Square-root heating of the pad: a wrong speed law and its repair

The attempt made below, which finds the warming of a polishing pad proportional to the sliding speed, is wrong. The problem is to find the rise of the pad's surface temperature at the trailing edge of the wafer when the speed is raised from V₀ = 0.5 m/s to V₁ = 2 m/s at fixed pressure.

Premises

In final polishing a silicon wafer presses on a soft poromeric pad with uniform pressure p = 10 kPa. A pad point passes under it at constant relative speed V along a straight path of length L = 300 mm. Let x be the distance slid from the leading edge, z the depth into the pad, and θ the rise above the uniform temperature with which the pad arrives.

With friction coefficient μ, sliding releases the power μpV per unit nominal area. A constant fraction g enters the pad, and the rest goes to the wafer and slurry. The flux into the pad is

q = gμpV.   (1)

Both μ and g are taken to be independent of p and V. The pad is treated as a homogeneous half-space with constant conductivity k and heat capacity per volume C, hence with diffusivity κ = k/C and effusivity e_p = √(kC). Conduction parallel to the surface and cooling of the surface are left out.

The assumed parameters are μ = 0.4, g = 0.3, k = 0.05 W/(m K) and C = 8 × 10⁵ J/(m³ K), which give e_p = 200 W √s/(m² K). All temperature rises below belong to this model pad.

Response to a constant flux

Let the flux q act from time t = 0 on a pad with θ = 0. Then

C ∂θ/∂t = k ∂²θ/∂z²,   −k ∂θ/∂z = q at z = 0,   θ → 0 as z → ∞.   (2)

Differentiating (2) with respect to z shows that the local flux j = −k ∂θ/∂z obeys the same diffusion equation. It starts from zero and is held at q on the surface, so j = q erfc η with η = z/(2√(κt)). Integrating j/k from z to infinity, and using √κ/k = 1/e_p, gives

θ(z,t) = (2q√t/e_p) ierfc η,   ierfc η = exp(−η²)/√π − η erfc η.   (3)

At the surface ierfc 0 = 1/√π, so

θ_s = 2q√(t/π)/e_p.   (4)

The integral of ierfc η from 0 to ∞ is 1/4, and the heat stored per unit area is therefore

Q = C ∫₀^∞ θ dz = qt.   (5)

The wrong attempt

Line 1. In the slow run a pad point spends t₀ = L/V₀ = 0.600 s under the wafer and receives q₀ = gμpV₀ = 0.600 kW/m². By (4) it leaves with the surface rise θ₀ = 2.62 K.

Line 2. At another speed the flux is q = q₀V/V₀, which is 2.40 kW/m² in the fast run.

Line 3. The pad and the wafer are the same as before, so the new flux is put into (4) with everything else unchanged:

θ_w = 2gμpV√(t₀/π)/e_p.   (wrong)

Line 4. Hence θ_w = θ₀V/V₀, and the fast run gives 10.5 K.   (wrong)

The symptom

The result violates the conservation of energy. Consider a strip of pad of unit width along the path, in the steady state seen from the wafer. The pad arrives with θ = 0 and loses no heat on the way, so it must carry past the trailing edge the power that it receives,

P_in = qL = gμpVL.   (6)

Pad area leaves the strip at the rate V per unit width, and each unit of area carries the heat Q. The outflow is thus P_out = VQ. The temperature profile behind Line 3 is (3) at t = t₀, which by (5) holds Q = qt₀. The attempt therefore implies

P_out = Vqt₀ = (V/V₀) P_in.   (7)

This balances at V = V₀ and at no other speed. In the fast run the pad receives 0.720 kW per metre of width and supposedly carries away 2.88 kW/m. That exceeds even the whole friction power, μpV₁L = 2.40 kW/m. By (7) the attempt has the pad remove more heat than friction makes at every speed above V₀/g = 1.67 m/s.

The faulty line

Lines 1 and 2 are correct, and Line 4 follows from Line 3. The fault is in Line 3, which holds the exposure time fixed. What the wafer fixes is the path length. In the time t₀ a point moving at V₁ would slide 1200 mm, or 4.0 times the available path; it has already left the wafer after t₁ = L/V₁ = 0.150 s. The attempt credits the higher speed with its larger flux and forgets its shorter exposure.

The mended derivation

A point that has slid the distance x has been heated for the time

t = x/V.   (8)

Inserting both (1) and (8) into (3) gives the steady field under the wafer,

θ(x,z) = (2gμp√(Vx)/e_p) ierfc[z/(2√(κx/V))],   (9)

which satisfies CV ∂θ/∂x = k ∂²θ/∂z², the form that (2) takes in the frame of the wafer. At the surface the factor V from the flux meets the factor 1/√V from the exposure:

θ_s(x) = (2gμpV/e_p) √(x/(πV)) = 2gμp√(Vx/π)/e_p.   (10)

Under the premises stated above, (10) holds for 0 ≤ x ≤ L. The surface warms as the square root of the distance from the leading edge. It reaches half of its trailing-edge rise at x = L/4, and its mean rise along the path is 2/3 of the trailing-edge value.

The energy balance now closes. By (5) and (8) the stored heat is

Q = qx/V = gμpx,   (11)

so that P_out = VgμpL = P_in at every speed.

Equation (11) also explains the square root. The heat per unit area is a fixed share of the friction stress times the distance slid, and is independent of speed. A faster pad has a hotter surface because the same heat has had less time to spread downward. Define the heated depth δ by Q = Cθ_sδ. Then (10) and (11) give

δ = (√π/2) √(κx/V).   (12)

At the trailing edge δ falls from 172 μm in the slow run to 85.8 μm in the fast run, and θ_s rises in the inverse ratio.

The size of the error

Dividing Line 3 by (10) at x = L, with t₀ = L/V₀, gives

θ_w/θ_s(L) = √(V/V₀).   (13)

The assumed parameters cancel in this ratio. The attempt overestimates the rise above the reference speed and underestimates it below. For the model pad the trailing-edge values are:

V (m/s) | exposure (s) | wrong rise (K) | correct rise (K) | ratio
0.25 | 1.20 | 1.31 | 1.85 | 0.707
0.5 | 0.600 | 2.62 | 2.62 | 1
1 | 0.300 | 5.24 | 3.71 | 1.41
2 | 0.150 | 10.5 | 5.24 | 2

In the fast run the correct rise is 5.24 K, and the attempt is too high by 5.24 K, a factor of 2.0.

The error carries over into the choice of speed. If the rise is to stay at or below θ_max = 5 K, Line 4 permits speeds up to V₀θ_max/θ₀ = 0.953 m/s, whereas (10) permits V₀(θ_max/θ₀)² = 1.82 m/s.

How much of the usable speed range does the wrong law give away? The plot shows the trailing-edge rise of the model pad against speed at p = 10 kPa and L = 300 mm, as the straight line of Line 4 and as the square root (10). The two cross at V₀, and beyond it the line climbs faster and meets the limit θ_max = 5 K at 0.953 m/s, only about half the 1.82 m/s at which the correct curve reaches it.

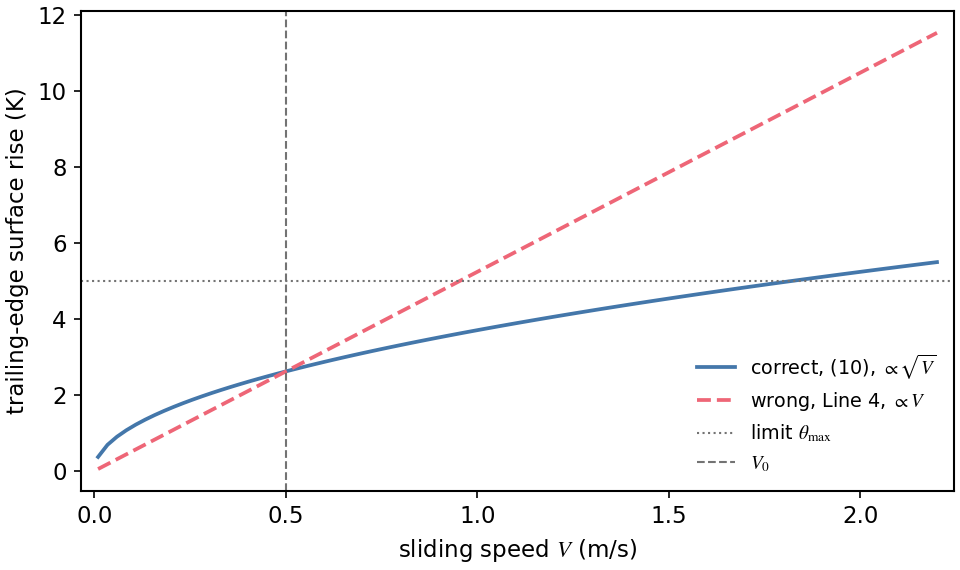

The attempt also hides a trade between pressure and speed. Take Preston's law with a constant coefficient, so that the removal rate is proportional to pV. Line 3 depends on p and V through this same product and predicts equal heating at equal removal rate. By (10), however, the rise at fixed pV falls as 1/√V. Running at V₁ with the pressure reduced to 2.50 kPa keeps the removal rate of the slow run and lowers the trailing-edge rise from 2.62 K to 1.31 K.